\section*{A wrong width in the tanh frequency ramp}

\paragraph{Premises.}
A lossless mode with flux $\Phi$, charge $Q$ and fixed capacitance $C$ has $H=Q^2/2C+C\omega^2(t)\Phi^2/2$, where
\begin{equation}
\omega^2(t)=\frac{\omega_1^2+\omega_2^2}{2}+\frac{\omega_2^2-\omega_1^2}{2}\tanh\frac{t}{\tau}.
\label{ramp}
\end{equation}
It starts in its ground state. Take $\omega_1,\omega_2,\tau>0$, and put $\delta=\omega_2-\omega_1\neq0$, $\bar\omega=(\omega_1+\omega_2)/2$, $\omega_{\min}=\min(\omega_1,\omega_2)$. The solution of $\ddot u+\omega^2u=0$ evolves as
\begin{equation}
\frac{e^{-i\omega_1t}}{\sqrt{2\omega_1}}\longrightarrow\frac{\alpha e^{-i\omega_2t}+\beta e^{i\omega_2t}}{\sqrt{2\omega_2}}.
\end{equation}
The conserved Wronskian gives $|\alpha|^2-|\beta|^2=1$. Define $R=|\beta/\alpha|^2$.

\paragraph{Wrong attempt.}
Use the result for a Fermi step of width $a$, derived below:
\begin{equation}
\omega^2=\omega_1^2+\frac{\omega_2^2-\omega_1^2}{1+e^{-t/a}},\qquad
R=\frac{\sinh^2(\pi\delta a)}{\sinh^2(2\pi\bar\omega a)}.
\label{fermi}
\end{equation}
Match it to \eqref{ramp} by
\begin{equation}
\frac{1+\tanh(t/\tau)}{2}=\frac{1}{1+e^{-t/\tau}},\qquad a=\tau.\qquad\text{(wrong)}
\label{slip}
\end{equation}
Then
\begin{equation}
R_{\rm w}=\frac{\sinh^2(\pi\delta\tau)}{\sinh^2(2\pi\bar\omega\tau)},\qquad\text{(wrong)}
\label{wrong}
\end{equation}
which decays as $e^{-4\pi\omega_{\min}\tau}$ for $|\delta|\tau\gg1$.

\paragraph{Symptom.}
The sudden limit $(\delta/2\bar\omega)^2$ contains no width and cannot test one. Test a weak step instead. With $\dot\theta=\omega$, define running amplitudes by
\begin{equation}
\alpha e^{-i\theta},\ \beta e^{i\theta}=\frac{\omega u\pm i\dot u}{\sqrt{2\omega}},
\end{equation}
the upper sign belonging to $\alpha$. The equation of motion gives $\dot\beta=(\dot\omega/2\omega)\,\alpha e^{-2i\theta}$. To first order in $\delta$, the ramp \eqref{ramp} yields
\begin{equation}
\sqrt R=\frac{|\delta|}{4\bar\omega\tau}\left|\int_{-\infty}^{\infty}\frac{e^{-2i\bar\omega t}\,dt}{\cosh^2(t/\tau)}\right|
=\frac{\pi|\delta|\tau}{2\sinh(\pi\bar\omega\tau)}.
\label{weak}
\end{equation}
Equation \eqref{wrong} gives $\pi|\delta|\tau/\sinh(2\pi\bar\omega\tau)$, too small by the factor $\cosh(\pi\bar\omega\tau)$, however weak the step.

\paragraph{Faulty line.}
In \eqref{slip} the slopes at $t=0$ disagree: $1/(2\tau)$ on the left, $1/(4\tau)$ on the right. The identity is
\begin{equation}
\frac{1+\tanh(t/\tau)}{2}=\frac{1}{1+e^{-2t/\tau}},\qquad a=\frac{\tau}{2}.
\end{equation}

\paragraph{Mended derivation.}
For the Fermi step set $z=-e^{t/a}$, $D=z\,d/dz$ and $u\propto e^{-i\omega_1t}F(z)$. Then
\begin{equation}
D(D+A+B)F=z(D+A)(D+B)F,\qquad A=i\delta a,\quad B=-2i\bar\omega a.
\end{equation}
The initial condition selects $F={}_2F_1(A,B;1+A+B;z)$. As $z\to-\infty$, the hypergeometric connection formula gives terms $(-z)^{-A}$ and $(-z)^{-B}$, carrying $\alpha$ and $\beta$ respectively:
\begin{equation}
\frac{\beta}{\alpha}=\frac{\Gamma(A-B)\,\Gamma(B)\,\Gamma(1+B)}{\Gamma(B-A)\,\Gamma(A)\,\Gamma(1+A)}.
\end{equation}
Since $|\Gamma(iy)\Gamma(1+iy)|=\pi/|\sinh\pi y|$ for real $y$, and $\Gamma(A-B)=\Gamma(B-A)^*$, equation \eqref{fermi} follows. With $a=\tau/2$,
\begin{equation}
\boxed{R=\frac{\sinh^2[\pi(\omega_2-\omega_1)\tau/2]}{\sinh^2[\pi(\omega_2+\omega_1)\tau/2]}}
\end{equation}
This reproduces \eqref{weak}. It runs from $(\delta/2\bar\omega)^2$ for $\bar\omega\tau\ll1$ to $e^{-2\pi\omega_{\min}\tau}$ for $|\delta|\tau\gg1$.

The state is annihilated by $\alpha^*b-\beta^*b^\dagger$, with $b$ the final lowering operator. Odd levels therefore stay empty, and level $2k$ has probability $P_{00}\binom{2k}{k}(R/4)^k$. Summation gives the ground-state probability and mean photon number:
\begin{equation}
P_{00}=\sqrt{1-R},\qquad\langle n\rangle=\frac{R}{1-R}.
\end{equation}

\paragraph{Size of the error.}
The wrong result describes a ramp twice as slow, $R_{\rm w}(\tau)=R(2\tau)$, so
\begin{equation}
\frac{R}{R_{\rm w}}=\frac{\cosh^2(\pi\bar\omega\tau)}{\cosh^2(\pi\delta\tau/2)}>1.
\end{equation}
Model a niobium resonator as this mode, with a SQUID flux step changing its inductance to produce \eqref{ramp}. Assume that $\omega/2\pi$ rises from 4 GHz to 6 GHz with $\tau$ equal to 20 ps. The model gives:

\begin{center}
\begin{tabular}{lccc}
 & $R$ & $P_{00}$ & $\langle n\rangle$ \\
\hline
wrong & 0.00114 & 0.9994 & 0.00114 \\
correct & 0.0132 & 0.9934 & 0.0133
\end{tabular}
\end{center}

The slip underestimates the photon number by a factor of 11.7. For an assumed slower ramp, $\tau$ equal to 50 ps, the factor is 2100.

The relation $R_{\rm w}(\tau)=R(2\tau)$ makes the error grow with the ramp time, as the plot of both results against $\tau$ shows for the step from 4 GHz to 6 GHz, with the two assumed ramps marked. Both curves start from the sudden limit $(\delta/2\bar\omega)^2=0.040$, which hides the slip. For slow ramps the wrong curve falls twice as steeply on the logarithmic scale.

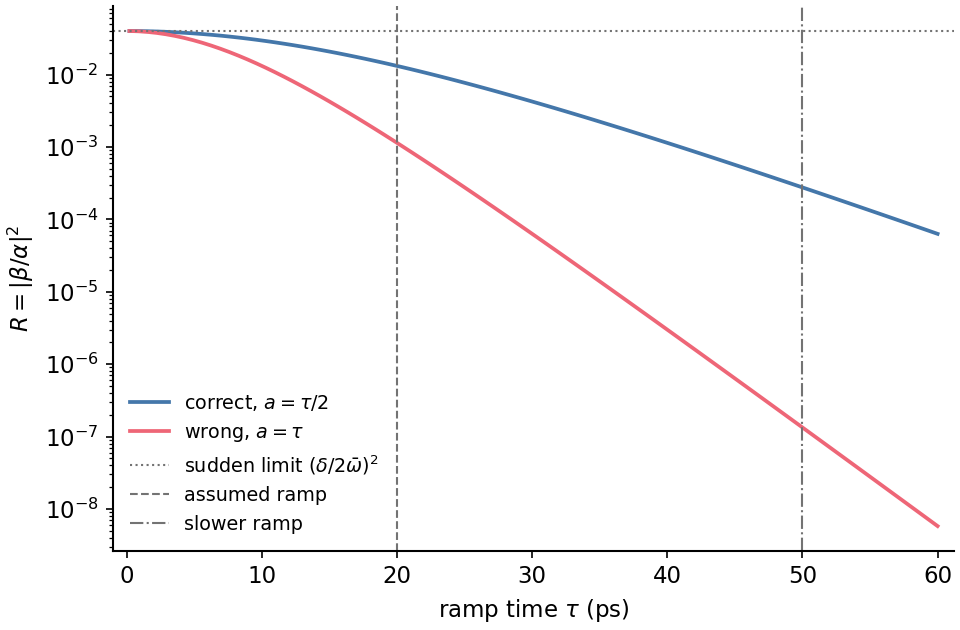

